\section*{Hydride escape through an oxidising slurry film}

\noindent\textbf{Statement.} An InP wafer emits phosphine into an oxidising slurry film of thickness $h$. The dissolved phosphine diffuses with coefficient $D$ and is destroyed with first-order constant $k$. At the free surface a gas stream sweeps it away. The fraction of the emitted phosphine that escapes into the gas is
\begin{equation}
f=\frac{1}{\cosh\varphi},\qquad \varphi=qh,\qquad q=\sqrt{\frac{k}{D}} .
\label{eq:result}
\end{equation}

\noindent\textbf{Premises.} The coordinate $x$ runs from the wafer, $x=0$, to the free surface, $x=h$. Fluxes are counted positive towards the free surface.
\begin{enumerate}
\item The film has constant thickness, and all concentrations are uniform along the wafer. The liquid moves parallel to the wafer, with no velocity component along $x$.
\item The phosphine stays dissolved, at number concentration $c$, and obeys Fick's law $J=-D\,\partial c/\partial x$ with constant $D>0$.
\item Each unit volume destroys $kc$ molecules per unit time, with constant $k>0$.
\item The wafer emits a net flux $J_0>0$ per unit area.
\item The sweep holds $c(h)=0$.
\item The state is steady.
\end{enumerate}
The comments below take up the words of the statement in turn. Where a comment replaces a premise, it says so.

\paragraph{``Diffuses and is destroyed'': where the slurry flow went.}
Take a slab between $x$ and $x+\Delta x$, of unit area. Flow parallel to the wafer carries phosphine in at one side of the slab and out at the other. By premise 1 the concentration is the same at both sides, and so is the velocity at a given height, because the liquid has no component along $x$ and is taken as incompressible with a flow uniform along the wafer. The two contributions cancel. What remains in the steady state is
\begin{equation}
J(x)-J(x+\Delta x)=\int_x^{x+\Delta x}k\,c(x')\,dx' .
\end{equation}
Division by $\Delta x$ and the limit $\Delta x\to0$ give $-dJ/dx=kc$. With Fick's law this becomes
\begin{equation}
D\,\frac{d^2c}{dx^2}=k\,c,\qquad\text{or}\qquad \frac{d^2c}{dx^2}=q^2c .
\label{eq:balance}
\end{equation}

\paragraph{``First-order constant'': where the oxidant went.}
Let one phosphine molecule react with one oxidant molecule in the step that sets the rate, so that the rate per volume is $k_2ac$, with $a$ the oxidant concentration. If $a$ is uniform and steady, then $k=k_2a$ is a constant and premise 3 holds. Since $\varphi$ contains $\sqrt{k}$, doubling $a$ multiplies $\varphi$ by $\sqrt2$.

\paragraph{``Escapes'': the solution in full.}
Equation~\eqref{eq:balance} is linear and of second order, so two independent solutions span all others. Measuring distance from the free surface makes the boundary condition there simple:
\begin{equation}
c(x)=A\sinh q(h-x)+B\cosh q(h-x).
\end{equation}
At $x=h$ the first term vanishes and the second equals $B$. Premise 5 therefore gives $B=0$. The flux is
\begin{equation}
J(x)=-D\frac{dc}{dx}=DqA\cosh q(h-x),
\end{equation}
where the minus sign of Fick's law cancels the one from differentiating $h-x$. Premise 4 requires $J(0)=J_0$, hence $A=J_0/(Dq\cosh\varphi)$ and
\begin{equation}
c(x)=\frac{J_0}{Dq}\,\frac{\sinh q(h-x)}{\cosh\varphi},\qquad
J(x)=J_0\,\frac{\cosh q(h-x)}{\cosh\varphi}.
\label{eq:profile}
\end{equation}
Both constants are fixed, so this is the one steady solution. At the free surface $J(h)=J_0/\cosh\varphi$. Division by $J_0$ yields \eqref{eq:result}.

\paragraph{``Fraction'': the molecules that do not escape.}
The destroyed phosphine can be counted separately. Using \eqref{eq:profile} and $k=Dq^2$,
\begin{equation}
\int_0^h kc\,dx=J_0\,\frac{q}{\cosh\varphi}\int_0^h\sinh q(h-x)\,dx
=J_0\,\frac{\cosh\varphi-1}{\cosh\varphi}=J_0\,(1-f).
\end{equation}
Escaped and destroyed molecules add up to those emitted.

\paragraph{``Emits'': a given flux or a given concentration?}
Suppose that the wafer reaction fixes the concentration $c(0)=c_0$ instead of the flux. Then $B=0$ still follows from the free surface, and $A=c_0/\sinh\varphi$. The two boundary fluxes are
\begin{equation}
J(0)=Dqc_0\,\frac{\cosh\varphi}{\sinh\varphi},\qquad
J(h)=\frac{Dqc_0}{\sinh\varphi},
\end{equation}
and their ratio is again $1/\cosh\varphi$. The condition at the free surface fixes the shape of the profile, while the condition at the wafer sets its amplitude, which cancels in the ratio. The fraction refers to the net emission $J(0)$ in both cases.

\paragraph{``$1/\cosh$'': why not a plain exponential?}
In a liquid without a free surface the bounded solution is $c\propto e^{-qx}$, and the flux passing the plane $x=h$ is $J_0e^{-\varphi}$. In the film, the solution \eqref{eq:profile} is proportional to
\begin{equation}
e^{-qx}-e^{-2\varphi}e^{qx}.
\end{equation}
The second term cancels the concentration at $x=h$. Its flux has the same sign as that of the first term, and at $x=h$ the same size. In units of a common factor, the flux is $2e^{-\varphi}$ at the free surface and $1+e^{-2\varphi}$ at the wafer, so
\begin{equation}
f=\frac{2e^{-\varphi}}{1+e^{-2\varphi}} .
\end{equation}
The factor multiplying $e^{-\varphi}$ lies between 1 and 2 for $\varphi>0$, and tends to 2 as $\varphi\to\infty$. The sweep thus draws out more phosphine than would cross the same plane in unbounded liquid.

\paragraph{``Diffuses'': can a mean residence time replace the profile?}
Switch off the reaction, $k=0$. The flux is then $J_0$ at every height, and $c(h)=0$ gives $c=J_0(h-x)/D$. The film holds $J_0h^2/(2D)$ molecules per unit area. Inventory divided by throughput is the mean residence time,
\begin{equation}
\tau=\frac{h^2}{2D},\qquad\text{so that}\qquad \varphi^2=2k\tau .
\end{equation}
If every molecule stayed for exactly this time, the surviving fraction would be $e^{-k\tau}=e^{-\varphi^2/2}$. To compare it with \eqref{eq:result}, note that $\tanh s<s$ for $s>0$, because both sides vanish at $s=0$ and the slope $1/\cosh^2 s$ of the left side is below 1. Therefore
\begin{equation}
\ln\cosh\varphi=\int_0^\varphi\tanh s\,ds<\frac{\varphi^2}{2},
\qquad\text{hence}\qquad f>e^{-k\tau}.
\end{equation}
The estimate from one residence time understates the escape. The two expressions share the leading loss, since $1-f=k\tau+O\big((k\tau)^2\big)$ for small $k\tau$.

\paragraph{``Steady'': what a burst of emission does.}
Replace premises 4 and 6 by a bounded emission $j(t)\ge0$ that lasts a finite time and starts in a film free of phosphine. The balance is now $\partial c/\partial t=D\,\partial^2c/\partial x^2-kc$. After the emission stops, $\partial c/\partial x=0$ at the wafer and $c=0$ at the free surface. By the Sturm--Liouville theorem the remaining profile is a sum of the modes $\cos(\lambda_nx/h)$ with $\lambda_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$ Each mode decays at the rate $k+D\lambda_n^2/h^2$, so $c\to0$ at late times. Define $C(x)=\int_0^\infty c\,dt$ and integrate the balance over all times. The left side gives the final minus the initial concentration, which is zero:
\begin{equation}
0=D\,\frac{d^2C}{dx^2}-kC,\qquad -D\,\frac{dC}{dx}\Big|_{x=0}=\int_0^\infty j\,dt,\qquad C(h)=0 .
\end{equation}
This is the steady problem with $C$ in place of $c$ and the total emission in place of $J_0$. The fraction of the whole burst that escapes is again $1/\cosh\varphi$.

\paragraph{``Sweeps it away'': how well is well swept?}
Replace premise 5 by a finite transfer coefficient $\kappa$, defined by $J(h)=\kappa c(h)$, for gas that arrives free of phosphine. Let $c_h=c(h)$. The solution that meets this condition is
\begin{equation}
c(x)=c_h\Big[\cosh q(h-x)+\frac{\kappa}{Dq}\sinh q(h-x)\Big],
\end{equation}
as its value at $x=h$ is $c_h$ and its flux there is $\kappa c_h$. At the wafer the flux is $J(0)=c_h\,(Dq\sinh\varphi+\kappa\cosh\varphi)$. The escaping fraction becomes
\begin{equation}
f_\kappa=\frac{\kappa c_h}{J(0)}=\frac{1}{\cosh\varphi+\beta\sinh\varphi}
=\frac{f}{1+\beta\tanh\varphi},\qquad \beta=\frac{Dq}{\kappa}=\frac{\sqrt{kD}}{\kappa}.
\label{eq:finite}
\end{equation}
For $\kappa\to\infty$ it returns to \eqref{eq:result}. The relative deficit $1-f_\kappa/f$ is smaller than $\beta\tanh\varphi$. Because $\tanh\varphi$ is below both 1 and $\varphi$, the deficit is smaller than $\sqrt{kD}/\kappa$ and also smaller than $\beta\varphi=kh/\kappa$. ``Well swept'' means that at least one of these two ratios is small compared with 1. A slower sweep lowers the escape, since phosphine held back in the film remains exposed to the oxidant.

\paragraph{``Thickness $h$'': reading the result backwards.}
As $\cosh\varphi$ increases for $\varphi>0$, each target fraction $0<f<1$ belongs to one thickness,
\begin{equation}
h=\sqrt{\frac{D}{k}}\;\operatorname{arcosh}\frac1f .
\label{eq:thickness}
\end{equation}
The logarithmic sensitivities follow from $\varphi\,d(\ln f)/d\varphi=-\varphi\tanh\varphi$ and $\varphi\propto h\,k^{1/2}$:
\begin{equation}
\frac{\partial\ln f}{\partial\ln h}=-\varphi\tanh\varphi,\qquad
\frac{\partial\ln f}{\partial\ln k}=-\tfrac12\,\varphi\tanh\varphi .
\end{equation}
A small relative change of thickness acts twice as strongly as the same relative change of the rate constant.

\paragraph{Numerical illustration: phosphine above InP.}
Consider a model slurry film on an InP wafer, open to a swept gas. Its thickness is given as $h=$ 50 $\mu$m. The other parameters are assumed: $D=$ 2000 $\mu$m$^2$/s, $k=$ 5 s$^{-1}$ and an emitted flux $J_0=$ 0.5 molecules per nm$^2$ and second. The results are those of this model.

The decay length is $1/q=$ 20 $\mu$m, which gives $\varphi=$ 2.50. From \eqref{eq:result},
\begin{center}
$f=1/\cosh\varphi=$ 0.163.
\end{center}
The flux into the gas is 0.0815 molecules per nm$^2$ and second, and the oxidant destroys the fraction 0.837 of the emission. At the wafer, \eqref{eq:profile} gives a concentration of 4930 molecules per $\mu$m$^3$.

The unbounded-liquid expression $e^{-\varphi}$ would give 0.0821. The mean residence time without reaction is $\tau=$ 0.625 s, and the estimate $e^{-k\tau}$ would give 0.0439. Both are below $f$, as derived.

The comparison of $f$ with these two estimates is plotted against the film thickness $h$, with $D=$ 2000 $\mu$m$^2$/s and $k=$ 5 s$^{-1}$ held fixed; the vertical line marks the film of 50 $\mu$m. In thin films $e^{-k\tau}$ stays close to $f$, while $e^{-\varphi}$ drops away from it at once. The two estimates cross at 40 $\mu$m, and in thicker films $e^{-k\tau}$ is the lower one.

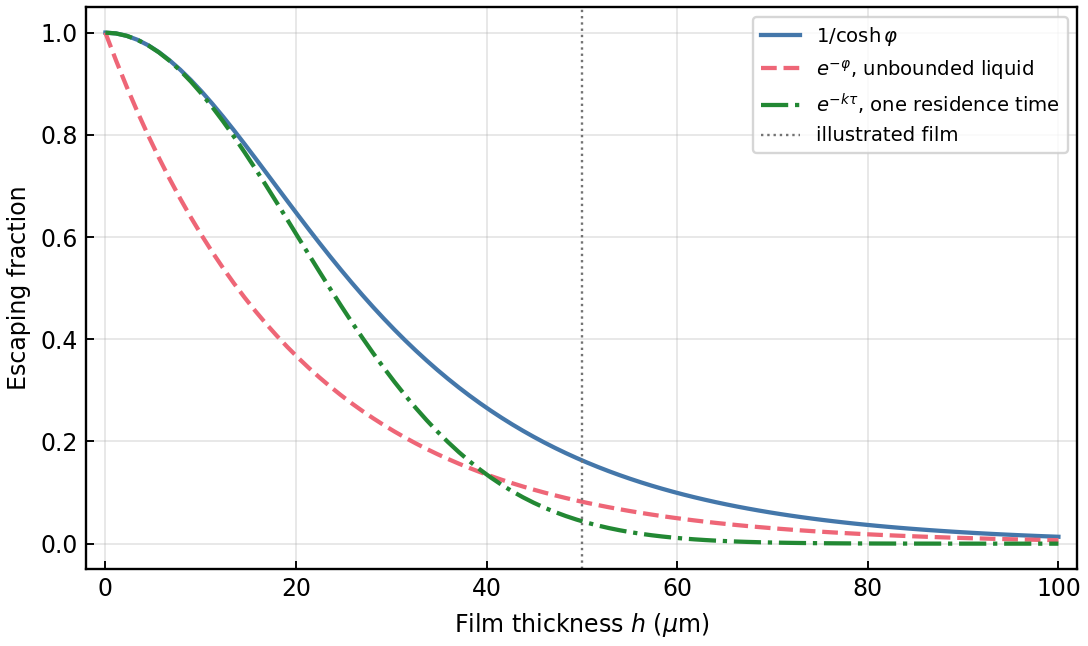

With an assumed transfer coefficient $\kappa=$ 1000 $\mu$m/s in place of the perfect sweep, \eqref{eq:finite} gives $\beta=$ 0.100 and $f_\kappa=$ 0.148. To bring the escaping fraction under a perfect sweep to a target of 0.01, \eqref{eq:thickness} requires a film of 106 $\mu$m at the same $D$ and $k$.